The oxide present before a dry oxidation run can be measured directly, for instance by ellipsometry, or inferred by extending later growth data back to $t=0$. We connect the two through an empirical rate law for silicon, $dx/dt=R_0+R_1e^{-x/L}$, where $x$ is the oxide thickness. In Fig. 1a, all three intercepts (diamonds) lie far above the true initial oxide (square), because they also record the fast early growth.

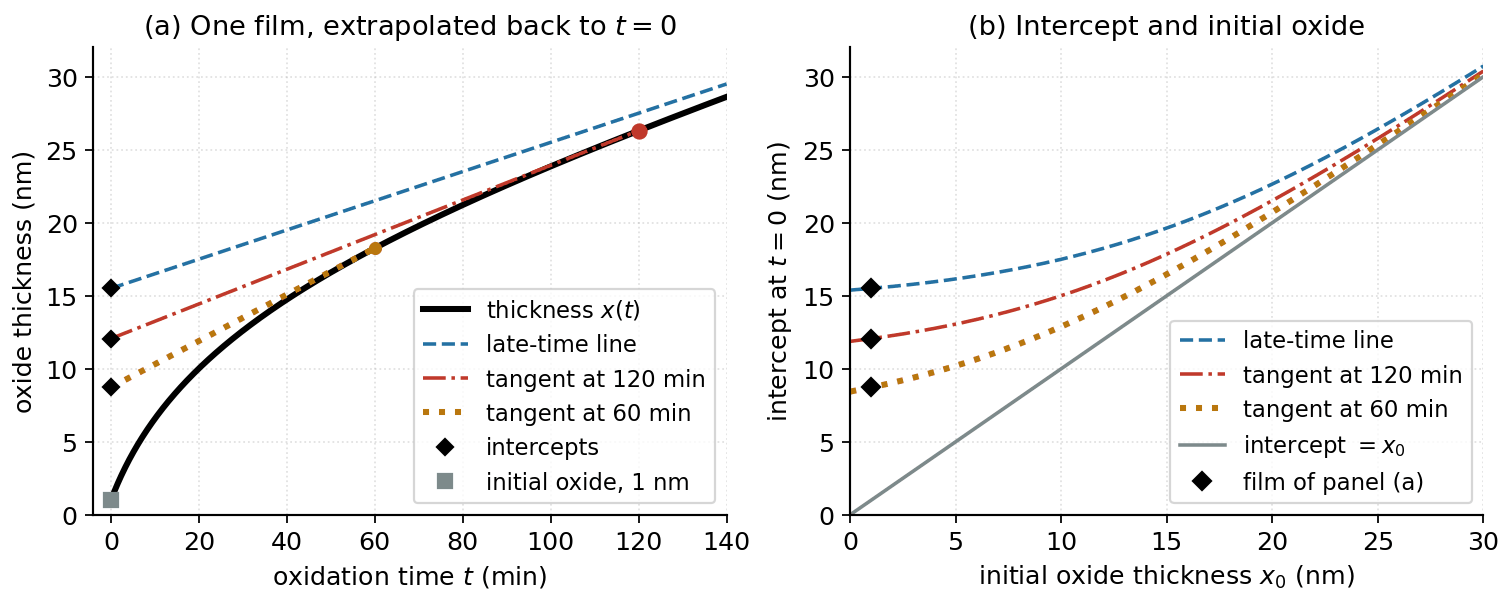

**Figure 1.** (a) Calculated growth from 1 nm of oxide, with extrapolations to $t=0$. (b) Intercept against initial thickness $x_0$. Illustrative parameters, not fitted to data: $R_0=0.1$ nm/min, $R_1=0.8$ nm/min, $L=7$ nm. Slowing by diffusion through thicker oxide is neglected.

Figure 1b converts an intercept into an initial thickness only if the time of the tangent is known. Along the 15 nm gridline, the dotted curve gives $x_0\approx13$ nm, the dash-dotted curve gives a distinctly thinner oxide, and the dashed curve gives no solution. Precision matters too: on the dash-dotted curve, the first 5 nm of initial oxide raise the intercept by only about 1 nm. An intercept uncertain by that much therefore barely separates a 5 nm oxide from bare silicon.